# How expansion enters the frequency of a free silicon cantilever

Dear Marta,

When a flexural resonator warms up, its length, thickness, density and Young's modulus change together. For a homogeneous, stress-free beam that expands equally in all directions, these changes combine into

$$\mathrm{TCF}=\frac{\mathrm{TCE}+\alpha}{2}.$$

The plus sign can look wrong, because a longer beam vibrates more slowly. The seven problems below derive the formula, settle which modulus it refers to, and apply it to your lightly doped silicon cantilever.

**Conventions.** All coefficients are logarithmic derivatives at a reference temperature $T_0$:

$$\mathrm{TCF}=\frac1f\frac{df}{dT},\qquad \mathrm{TCE}=\frac1E\frac{dE}{dT},\qquad \alpha=\frac1L\frac{dL}{dT}.$$

$E(T)$ is the modulus at temperature $T$: stress is force per area of the warm cross-section, and strain is measured from the warm, unloaded length. A subscript 0 marks values at $T_0$.

**Premises.** The beam is slender and uniform, with a rectangular cross-section of width $b$ and thickness $h$, and it bends through its thickness. Deflections are small. Damping, surrounding gas, coatings and electrostatic forces are left out. The temperature is uniform, and the support expands like the beam, so that warming creates no stress.

## Problem 1. Which quantities set the frequency?

Find the flexural frequencies of a beam clamped at $x=0$ and free at $x=L$.

**Solution.** Let $A=bh$ be the cross-sectional area, $I=bh^3/12$ its second moment, and $\rho$ the density. The Euler–Bernoulli equation for the deflection $w(x,t)$ is

$$EI\,\frac{\partial^4 w}{\partial x^4}+\rho A\,\frac{\partial^2 w}{\partial t^2}=0 .$$

Inserting $w=\phi(x)\cos\omega t$ gives $\phi''''=k^4\phi$ with $k^4=\rho A\omega^2/(EI)$. The clamp demands $\phi(0)=\phi'(0)=0$, which leaves

$$\phi=a(\cosh kx-\cos kx)+c(\sinh kx-\sin kx).$$

At the free end the bending moment and the shear force vanish, so $\phi''(L)=\phi'''(L)=0$. With $\beta=kL$ these conditions read

$$a(\cosh\beta+\cos\beta)+c(\sinh\beta+\sin\beta)=0,$$
$$a(\sinh\beta-\sin\beta)+c(\cosh\beta+\cos\beta)=0.$$

A nonzero solution needs a vanishing determinant:

$$(\cosh\beta+\cos\beta)^2-(\sinh^2\beta-\sin^2\beta)=2+2\cosh\beta\cos\beta=0 .$$

The first two positive roots are $\beta_1=$ 1.8751 and $\beta_2=$ 4.6941. Solving the definition of $k$ for the frequency gives

$$f_n=\frac{\beta_n^2}{2\pi L^2}\sqrt{\frac{EI}{\rho A}}=\frac{\beta_n^2}{2\pi}\,\frac{h}{L^2}\sqrt{\frac{E}{12\rho}} .$$

The numbers $\beta_n$ come from an equation that contains neither material constants nor dimensions. They therefore do not change with temperature. The width has cancelled as well.

## Problem 2. What does uniform expansion do?

Every length grows by the factor $s=L/L_0$. Express $f/f_0$ through $s$ and $E/E_0$.

**Solution.** The geometry gives

$$L=sL_0,\qquad A=s^2A_0,\qquad I=s^4I_0 .$$

The mass $m=\rho AL$ is conserved while the volume grows as $s^3$, so $\rho=\rho_0/s^3$. Insert all four relations into the frequency formula:

$$\frac{f}{f_0}=\frac{1}{s^2}\sqrt{\frac{E}{E_0}\,\frac{s^4\,s^3}{s^2}}=\sqrt{\frac{E}{E_0}\,s}\; .$$

The same result has a mechanical reading. Replacing $\rho A$ by $m/L$ turns the formula of Problem 1 into

$$(2\pi f_n)^2=\beta_n^4\,\frac{EI}{mL^3}.$$

The factor $EI/L^3$ is a bending stiffness, and it scales as $E\,s^4/s^3=Es$. At fixed modulus the expanded beam is a stiffer spring carrying the same mass, so its frequency rises. The greater length does lower the frequency, but the larger cross-section and the lower density outweigh it.

## Problem 3. The temperature coefficient

Derive TCF, and show how much each dimension and the density contribute.

**Solution.** Take the logarithm of the result of Problem 2:

$$\ln\frac{f}{f_0}=\frac12\ln\frac{E}{E_0}+\frac12\ln s .$$

Differentiate with respect to $T$ and set $T=T_0$, where $s=1$ and $ds/dT=\alpha$:

$$\boxed{\mathrm{TCF}=\frac{\mathrm{TCE}+\alpha}{2}}$$

For the separate contributions, differentiate the logarithm of $f\propto hL^{-2}E^{1/2}\rho^{-1/2}$ term by term:

| Quantity | Its own coefficient | Contribution to TCF |
|---|---|---|
| length $L$ | $\alpha$ | $-2\alpha$ |
| thickness $h$ | $\alpha$ | $+\alpha$ |
| width $b$ | $\alpha$ | $0$ |
| density $\rho$ | $-3\alpha$ | $+\tfrac32\alpha$ |
| modulus $E$ | TCE | $\tfrac12\mathrm{TCE}$ |

The four expansion terms add up to $+\alpha/2$. If you correct for the length alone, you get $\tfrac12\mathrm{TCE}-2\alpha$, which is too low by $\tfrac52\alpha$ when $\alpha>0$.

Only the curve that includes the density rises with expansion; the two that leave it out fall. The plot shows the relative frequency change at fixed modulus $E=E_0$ against the linear expansion $s-1$, first with the length alone corrected, then with the thickness and finally the density included.

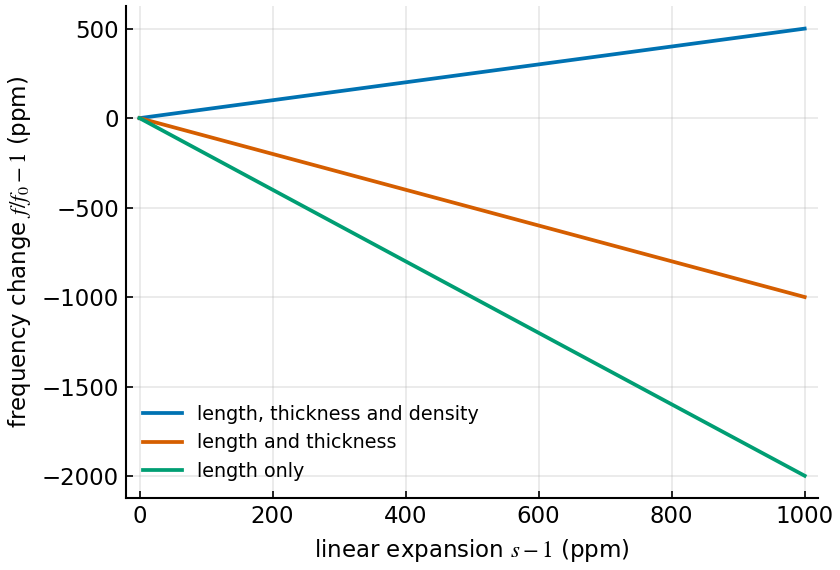

The index $n$ has dropped out, so all flexural modes described by Problem 1 share one TCF. The ratio $f_2/f_1=(\beta_2/\beta_1)^2=$ 6.267 does not depend on temperature. Within these premises, comparing two such modes cannot tell you the temperature of the beam.

## Problem 4. A finite temperature step

Let $E/E_0=1+e\,\theta$ and $s=1+\alpha\theta$, with $\theta=T-T_0$ and $e=\mathrm{TCE}$. Find the frequency to second order in $\theta$. What happens when TCF vanishes?

**Solution.** Problem 2 gives

$$\frac{f}{f_0}=\sqrt{(1+e\theta)(1+\alpha\theta)} .$$

Expand each root as $\sqrt{1+u}=1+u/2-u^2/8+\dots$ and multiply. The second-order terms are

$$-\frac{e^2\theta^2}{8}-\frac{\alpha^2\theta^2}{8}+\frac{e\alpha\theta^2}{4}=-\frac{(e-\alpha)^2\theta^2}{8},$$

and therefore

$$\frac{f}{f_0}=1+\frac{e+\alpha}{2}\,\theta-\frac{(e-\alpha)^2}{8}\,\theta^2+\dots$$

TCF vanishes for $e=-\alpha$. A beam with positive $\alpha$ thus needs a modulus that falls slightly on warming, rather than a constant one. In that case

$$\frac{f}{f_0}=\sqrt{1-\alpha^2\theta^2},$$

which has its maximum at $T_0$. The frequency then drops on both sides of $T_0$, by $\alpha^2\theta^2/2$ to leading order.

## Problem 5. Which modulus did you measure?

Suppose you record $f(T)$ and convert it into a modulus, but use the dimensions and density measured at $T_0$ throughout. What temperature coefficient does this apparent modulus have?

**Solution.** Your conversion solves the formula of Problem 1 for $E$ with fixed $L_0$, $h_0$ and $\rho_0$:

$$E_{\rm app}=12\rho_0\left(\frac{2\pi f L_0^2}{\beta_n^2h_0}\right)^2 .$$

It is proportional to $f^2$ and equals $E_0$ at $T_0$. With Problem 2,

$$E_{\rm app}=E_0\left(\frac{f}{f_0}\right)^2=E\,s .$$

Differentiating the logarithm at $T_0$ gives

$$\mathrm{TCE}_{\rm app}=\mathrm{TCE}+\alpha=2\,\mathrm{TCF}.$$

So there are two equivalent rules:

- With the modulus defined at the current dimensions, use $\mathrm{TCF}=(\mathrm{TCE}+\alpha)/2$.
- With the apparent modulus, use $\mathrm{TCF}=\mathrm{TCE}_{\rm app}/2$.

Putting $\mathrm{TCE}_{\rm app}$ into the first rule counts the expansion twice and shifts the predicted TCF by $+\alpha/2$. Before you use a coefficient, check which dimensions and density went into its evaluation.

## Problem 6. Young's modulus of a cubic crystal along [100]

Let the beam axis be [100] and its side faces be cube faces. Let the beam be narrow enough to contract freely sideways, so that the stress is uniaxial. Express $E$ and TCE through the elastic constants $C_{11}$ and $C_{12}$ and their temperature coefficients $\tau_{11}$ and $\tau_{12}$, where $\tau_{ij}=C_{ij}^{-1}\,dC_{ij}/dT$.

**Solution.** A cubic crystal has equal linear expansion in all directions, so the scaling of Problem 2 applies to it. Its elastic response does depend on direction, which is why the axis must be named.

Axial stress along a cube axis causes no shear strain, and $C_{44}$ does not enter. Let $\varepsilon$ be the axial strain and $\varepsilon_t$ the strain in both transverse directions. The side faces carry no stress:

$$0=C_{12}\varepsilon+(C_{11}+C_{12})\varepsilon_t\quad\Rightarrow\quad \varepsilon_t=-\frac{C_{12}}{C_{11}+C_{12}}\,\varepsilon .$$

The axial stress is $\sigma=C_{11}\varepsilon+2C_{12}\varepsilon_t$. Dividing by $\varepsilon$ gives

$$E_{100}=C_{11}-\frac{2C_{12}^2}{C_{11}+C_{12}}=\frac{(C_{11}-C_{12})(C_{11}+2C_{12})}{C_{11}+C_{12}} .$$

For the temperature coefficient, define the weights $w_{ij}=\partial\ln E_{100}/\partial\ln C_{ij}$. Then

$$\mathrm{TCE}=w_{11}\tau_{11}+w_{12}\tau_{12}.$$

Differentiating the first form of $E_{100}$ with respect to $C_{12}$ gives

$$\frac{\partial E_{100}}{\partial C_{12}}=-\frac{2C_{12}(2C_{11}+C_{12})}{(C_{11}+C_{12})^2},$$

and multiplication by $C_{12}/E_{100}$ yields

$$w_{12}=-\frac{2C_{12}^2(2C_{11}+C_{12})}{(C_{11}+C_{12})(C_{11}-C_{12})(C_{11}+2C_{12})} .$$

Multiplying both constants by a common factor multiplies $E_{100}$ by the same factor. Euler's theorem for homogeneous functions then gives $w_{11}+w_{12}=1$, so

$$\mathrm{TCE}=\tau_{11}+w_{12}(\tau_{12}-\tau_{11}).$$

For $C_{11}>C_{12}>0$ the weight $w_{12}$ is negative. A decrease of $C_{12}$ at fixed $C_{11}$ therefore raises Young's modulus.

## Problem 7. Your silicon cantilever

A lightly doped single-crystal silicon cantilever lies along [100] and vibrates at 100 kHz at $T_0=$ 293 K. Find its TCF, its frequency shift after warming by 10 K, and the temperature change that shifts the frequency by 1 ppm.

**Data and model.** The compiled elastic constants are $C_{11}=$ 165.64 GPa and $C_{12}=$ 63.94 GPa (Oses 2018). That source states no temperature, and I take them as the values at $T_0$. The compiled linear expansion is $\alpha=$ 2.6 ppm/K at 293 K (Kaye and Laby Online, NPL).

For the temperature coefficients of the elastic constants I use assumed values, $\tau_{11}=$ −70 ppm/K and $\tau_{12}=$ −90 ppm/K, defined at the current dimensions. Light doping enters as the premise that the carriers do not alter the elastic constants. The TCF below belongs to this model; replace the two assumed coefficients when you have measured ones for your wafer.

**Solution.** First the modulus and the weights from Problem 6:

- $E_{100}=$ 130 GPa
- $w_{11}=$ 1.47 and $w_{12}=$ −0.472

They give

$$\mathrm{TCE}=w_{11}\tau_{11}+w_{12}\tau_{12},$$

which is −60.6 ppm/K. Adding $\alpha$ and halving gives the coefficient of the cantilever:

**TCF = −29.0 ppm/K.**

The expansion contributes $+\alpha/2=$ 1.3 ppm/K to this sum, opposite in sign to the modulus term. The length-only correction of Problem 3 would have given −35.5 ppm/K.

For the temperature step, take $E$ and $L$ as linear in temperature, as in Problem 4. The first-order shift is

$$\Delta f^{(1)}=f_0\,\mathrm{TCF}\,\theta,$$

or −29.0 Hz. The second-order term, $-f_0(\mathrm{TCE}-\alpha)^2\theta^2/8$, is −0.0050 Hz. This is less than a thousandth of the first-order shift, so the linear coefficient is sufficient for this step at that level.

To first order, a frequency change of 1 ppm corresponds to a temperature change of

$$|\theta|=\frac{|\Delta f/f_0|}{|\mathrm{TCF}|},$$

which is 34.5 mK. A reference built on this model cantilever must hold its temperature within that distance of $T_0$ to stay within 1 ppm, unless the drift is compensated.

**Where better data help most.** The result is linear in the three input coefficients:

$$\mathrm{TCF}=\tfrac12\left(w_{11}\tau_{11}+w_{12}\tau_{12}+\alpha\right).$$

An error of 1 ppm/K in $\tau_{11}$ changes TCF by 0.736 ppm/K. The same error in $\tau_{12}$ changes it by −0.236 ppm/K, and in $\alpha$ by $\tfrac12$ ppm/K. For equal uncertainties, $\tau_{11}$ is thus the coefficient to measure first.

**What compensation requires.** At fixed $\alpha$, a vanishing TCF needs $\mathrm{TCE}=-\alpha$. The modulus coefficient of the model would have to rise by $-2\,\mathrm{TCF}=$ 58.0 ppm/K. If you achieve this by altering the crystal as a whole, the formula still applies with the new $E$ and $\alpha$. If you add a coating with a different expansion, the beam is no longer homogeneous and the premises of Problem 2 must be replaced.